Binet's second formula and the bounded Stirling series

Statement and conventions

Throughout, z is complex with Re z > 0, and x is real and positive. The logarithm and the arctangent take their principal values, and ln Γ(z) is the branch that is analytic in the half-plane and real on the positive axis. The Bernoulli numbers B₂ = 1/6, B₄ = −1/30, … obey Euler's formula

B₂ₖ = (−1)^(k−1) · 2 (2k)! ζ(2k)/(2π)^(2k),  k = 1, 2, …  (1)

Define the Stirling remainder μ, the Binet integral J and the Stirling terms Tₖ by

μ(z) = ln Γ(z) − (z − ½) ln z + z − ½ ln 2π,

J(z) = 2 ∫₀^∞ arctan(t/z)/(e^(2πt) − 1) dt,

Tₖ(x) = B₂ₖ/[2k(2k − 1) x^(2k−1)].

Binet's second formula states that

μ(z) = J(z).  (2)

The bounded Stirling series states that, for each x > 0 and each p = 0, 1, 2, …,

μ(x) = T₁ + … + Tₚ + θ Tₚ₊₁,  0 < θ < 1,  (3)

where θ depends on p and x. The error of a partial sum thus has the sign of the first omitted term and a smaller magnitude. Since the terms alternate in sign, consecutive partial sums lie on opposite sides of μ(x): the series envelops it. The cases p = 0 and p = 1 give

0 < μ(x) < 1/(12x),  μ(x) > 1/(12x) − 1/(360x³).  (4)

By (1), |Tₖ₊₁/Tₖ| = 2k(2k − 1) ζ(2k + 2)/[(2πx)² ζ(2k)], which grows without bound with k. The infinite series therefore diverges at every x, and (3) is a statement about its finite sums.

The partial sums T₁ + … + Tₚ lie above μ(x) for odd p and below it for even p, as the plot shows for p = 1 to 4 and ½ ≤ x ≤ 2, with every curve divided by T₁ = 1/(12x). Near x = 2 the sums close in on μ(x) as p increases. At x = ½ they still envelop it, but the sum with p = 2 is the closest and further terms enlarge the error.

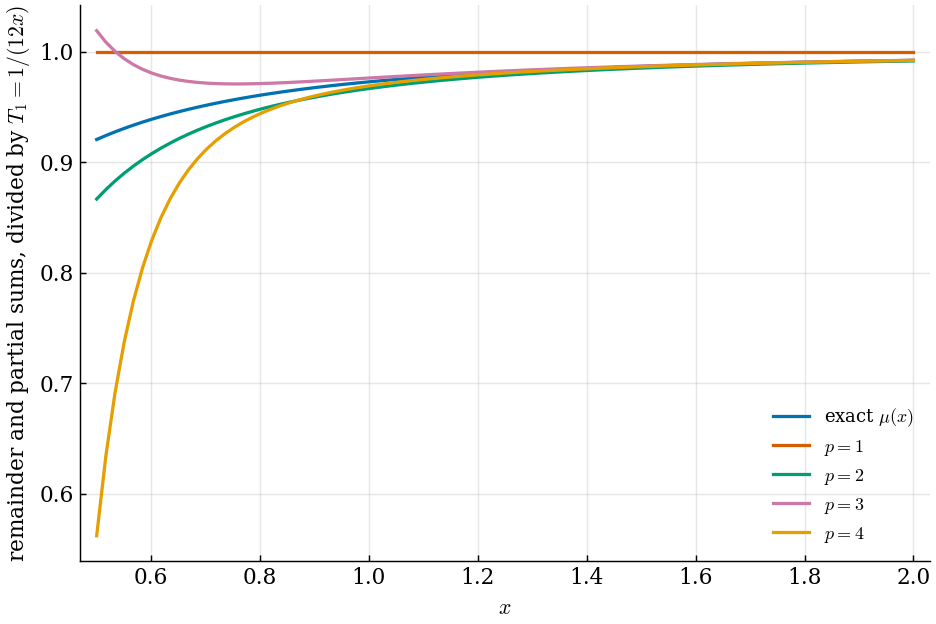

Reduction to the positive axis

Write arctan(t/z) = ∫₀^t z dv/(z² + v²). For real v we have |z² + v²| = |z + iv| |z − iv| ≥ (Re z)², so

|arctan(t/z)| ≤ t |z|/(Re z)².

The integral J therefore converges uniformly on compact subsets of the half-plane. It is analytic there and may be differentiated under the integral sign. Since μ is analytic too, the identity theorem extends (2) from the positive axis to Re z > 0. Both derivations can thus work with real x.

Derivation 1: summation by the Abel–Plana formula

Step 1. Turn a sum into an integral. Taking the logarithm of the Weierstrass product for Γ and differentiating twice gives

(ln Γ)″(x) = Σ 1/(x + m)²,  m = 0, 1, 2, …

The Abel–Plana formula, a consequence of the residue theorem, holds for a function f that is analytic in Re w ≥ 0 and bounded there by a constant times 1/(1 + |w|²). With the sum again over m ≥ 0, it reads

Σ f(m) = ½ f(0) + ∫₀^∞ f(w) dw + i ∫₀^∞ [f(it) − f(−it)]/(e^(2πt) − 1) dt.

The function f(w) = 1/(x + w)² qualifies, because its pole lies at w = −x and |x + w|² ≥ x² + |w|² for Re w ≥ 0. For this function i[f(it) − f(−it)] = 4xt/(x² + t²)², and so

(ln Γ)″(x) = 1/(2x²) + 1/x + ∫₀^∞ 4xt/[(x² + t²)² (e^(2πt) − 1)] dt.  (5)

Step 2. Integrate twice. The first two terms of (5) are the second derivative of (x − ½) ln x − x. The second x-derivative of 2 arctan(t/x) is 4xt/(x² + t²)², so the integral in (5) is J″(x). Hence, with two constants c₁ and c₀,

ln Γ(x) = (x − ½) ln x − x + J(x) + c₁x + c₀.  (6)

Step 3. Find the moments of the weight. Expand 1/(e^(2πt) − 1) as the sum of e^(−2πmt) over m ≥ 1. The terms are positive and may be integrated one by one, which with (1) gives

∫₀^∞ t^(2k−1)/(e^(2πt) − 1) dt = (2k − 1)! ζ(2k)/(2π)^(2k) = |B₂ₖ|/(4k).  (7)

For k = 1 the value is 1/24. Since 0 < arctan u < u for u > 0, it follows that 0 < J(x) < 1/(12x), and J vanishes as x → ∞.

Step 4. Fix the constants. Inserting (6) into ln Γ(x + 1) = ln Γ(x) + ln x gives

c₁ = 1 − (x + ½) ln(1 + 1/x) + J(x) − J(x + 1).

The right side tends to zero as x → ∞, so c₁ = 0. Next insert (6) into Legendre's duplication formula, Γ(2x) = 2^(2x−1) Γ(x) Γ(x + ½)/√π. This gives

c₀ = ½ ln 2π + ½ − x ln(1 + 1/(2x)) + J(2x) − J(x) − J(x + ½).

As x → ∞ the term x ln(1 + 1/(2x)) tends to ½ and the three J terms vanish. Thus c₀ = ½ ln 2π, and (6) becomes (2).

Step 5. Bound the series. Integrating the finite geometric expansion of 1/(1 + v²) from 0 to u gives, with k running from 1 to p,

arctan u = Σ (−1)^(k−1) u^(2k−1)/(2k − 1) + (−1)^p ∫₀^u v^(2p)/(1 + v²) dv.

For u > 0 the last integral lies strictly between 0 and u^(2p+1)/(2p + 1). Put u = t/x, multiply by the positive weight 2/(e^(2πt) − 1) and integrate over t. By (7), term k becomes

2 (−1)^(k−1) |B₂ₖ|/[4k(2k − 1) x^(2k−1)] = Tₖ.

The remainder has the sign (−1)^p, which is that of Tₚ₊₁, and its magnitude lies strictly between 0 and |Tₚ₊₁|. This proves (3).

Derivation 2: a Laplace transform and convexity

Here we build a function from a Laplace transform, identify it with ln Γ by a uniqueness theorem, and then bring it to the arctangent form.

Step 1. Define the kernel. For s > 0 let

φ(s) = [1/(e^s − 1) − 1/s + ½]/s.

Since 1/(e^s − 1) + ½ = ½ coth(s/2), the partial-fraction expansion of coth gives

φ(s) = 2 Σ 1/(s² + aₘ²),  aₘ = 2πm,  m = 1, 2, …  (8)

Hence 0 < φ(s) < 2ζ(2)/(2π)² = 1/12. The transform

M(x) = ∫₀^∞ φ(s) e^(−xs) ds

therefore exists, may be differentiated under the integral sign, and tends to zero as x → ∞.

Step 2. Derive a difference equation. Let D(x) = M(x) − M(x + 1). Two derivatives bring down a factor s², and

s² φ(s)(1 − e^(−s)) = (s/2)(1 + e^(−s)) − 1 + e^(−s).

Transforming the right side term by term gives

D″(x) = 1/(2x²) + 1/[2(x + 1)²] − 1/x + 1/(x + 1).

The function (x + ½) ln(1 + 1/x) − 1 has the same second derivative, so it differs from D by a linear function. Both vanish as x → ∞, so that linear function is zero:

M(x) − M(x + 1) = (x + ½) ln(1 + 1/x) − 1.  (9)

Step 3. Identify the gamma function. Put L(x) = (x − ½) ln x − x + M(x). Equation (9) gives L(x + 1) − L(x) = ln x. Moreover L is convex, because

L″(x) = 1/x + 1/(2x²) + ∫₀^∞ s² φ(s) e^(−xs) ds > 0.

The Bohr–Mollerup theorem says that a positive function G on x > 0 with G(1) = 1, G(x + 1) = xG(x) and convex ln G equals Γ. The function G(x) = exp[L(x) − L(1)] meets all three conditions. With C = −L(1), therefore,

ln Γ(x) = (x − ½) ln x − x + M(x) + C.  (10)

Step 4. Fix the constant. In Euler's integral xΓ(x) = ∫₀^∞ y^x e^(−y) dy substitute y = x + u√x. Comparison with (10) gives

exp[C + M(x)] = ∫ exp[g(u)] du, taken over u > −√x,

g(u) = x ln(1 + u/√x) − u√x = −∫₀^u v dv/(1 + v/√x).

The last form shows that g(u) → −u²/2 at fixed u as x → ∞. For x ≥ 1 it also shows that exp[g(u)] is at most e^(−u²/2) for u < 0 and at most (1 + u)e^(−u) for u > 0. These bounds are integrable, so dominated convergence turns the right side into the Gaussian integral √(2π). Thus C = ½ ln 2π and μ(x) = M(x).

Step 5. Reach the arctangent form. For a > 0, the substitution s = at/x followed by an integration by parts gives

∫₀^∞ e^(−xs)/(s² + a²) ds = (1/a) ∫₀^∞ x e^(−at)/(x² + t²) dt = ∫₀^∞ e^(−at) arctan(t/x) dt.

Set a = aₘ, multiply by 2 and sum over m ≥ 1. All terms are positive, so sum and integral may be exchanged. By (8) the left side sums to M(x). On the right the exponentials sum to 1/(e^(2πt) − 1), which gives J(x). Hence μ = M = J, which is (2).

Step 6. Bound the series. With k running from 1 to p,

1/(s² + a²) = Σ (−1)^(k−1) s^(2k−2)/a^(2k) + (−1)^p s^(2p)/[a^(2p)(s² + a²)].

The last fraction lies strictly between 0 and s^(2p)/a^(2p+2). Insert this into (8) and sum over m, using (1) in the form 2 Σ aₘ^(−2k) = |B₂ₖ|/(2k)!. The result is

φ(s) = Σ B₂ₖ s^(2k−2)/(2k)! + η(s) B₂ₚ₊₂ s^(2p)/(2p + 2)!,  0 < η(s) < 1.

The transform of s^(2k−2) is (2k − 2)!/x^(2k−1), so term k becomes Tₖ. The last term becomes θTₚ₊₁, where θ is the average of η with the positive weight s^(2p) e^(−xs). Hence 0 < θ < 1, which proves (3).

What each route assumes

Derivation 1 takes Γ from the Weierstrass product. It needs the analyticity and decay of 1/(x + w)² in a half-plane, as conditions of the Abel–Plana formula. Its two integration constants come from the recurrence and the duplication formula. Its bound rests on expanding the arctangent under the positive weight 1/(e^(2πt) − 1).

Derivation 2 takes Γ from Euler's integral and from the Bohr–Mollerup characterisation. It needs the partial fractions of coth, monotone and dominated convergence, and the Gaussian integral, and all its variables are real. The recurrence fixes ln Γ up to a function of period 1, and convexity reduces that function to a constant. Its bound rests on expanding φ under the positive weight e^(−xs).

The routes share Euler's formula (1) and the continuation to complex z, and neither uses a result of the other. Both proofs of (3) use inequalities between real quantities. Thus (2) is established for Re z > 0, and (3) and (4) for real x > 0.

Application: the Franck–Condon envelope of an oxide trap

Consider a model trap in a gate oxide, coupled to one harmonic mode with the same angular frequency ω in both electronic states. The two minima are displaced by Δq in the mass-weighted coordinate, which defines the Huang–Rhys factor S = ωΔq²/(2ħ). Take zero temperature and a transition dipole independent of the coordinate. The initial vibrational state is then a coherent state of the final oscillator. The absorption line lying nħω above the zero-phonon line has the Poisson weight

Pₙ = e^(−S) Sⁿ/n!.

For n ≥ 1, the relation n! = nΓ(n) and (2) give

Pₙ = Qₙ e^(−J(n)),  Qₙ = exp[n − S − n ln(n/S)]/√(2πn).

By (4) the Stirling envelope Qₙ exceeds the weight Pₙ, and the weight is bracketed:

Pₙ⁻ < Pₙ < Pₙ⁺,

Pₙ⁻ = Qₙ exp[−1/(12n)],  Pₙ⁺ = Pₙ⁻ exp[1/(360n³)].

The relative width of the bracket depends on n and is independent of S. With the assumed model parameters S = 10 and ħω = 50 meV, the values are:

n | nħω (eV) | Pₙ | Qₙ/Pₙ | Pₙ/Pₙ⁻ − 1 | Pₙ⁺/Pₙ⁻ − 1
1 | 0.05 | 4.54 × 10⁻⁴ | 1.0844 | 0.002274 | 0.002782
2 | 0.10 | 0.00227 | 1.0422 | 3.260 × 10⁻⁴ | 3.473 × 10⁻⁴
10 | 0.50 | 0.125 | 1.0084 | 2.770 × 10⁻⁶ | 2.778 × 10⁻⁶
20 | 1.00 | 0.00187 | 1.0042 | 3.470 × 10⁻⁷ | 3.472 × 10⁻⁷

In each row the fifth entry is positive and smaller than the sixth, as the bracket requires. The width decreases with n, so for every n ≥ 1 and every S > 0 the weight Pₙ exceeds Pₙ⁻ by less than 0.278 %.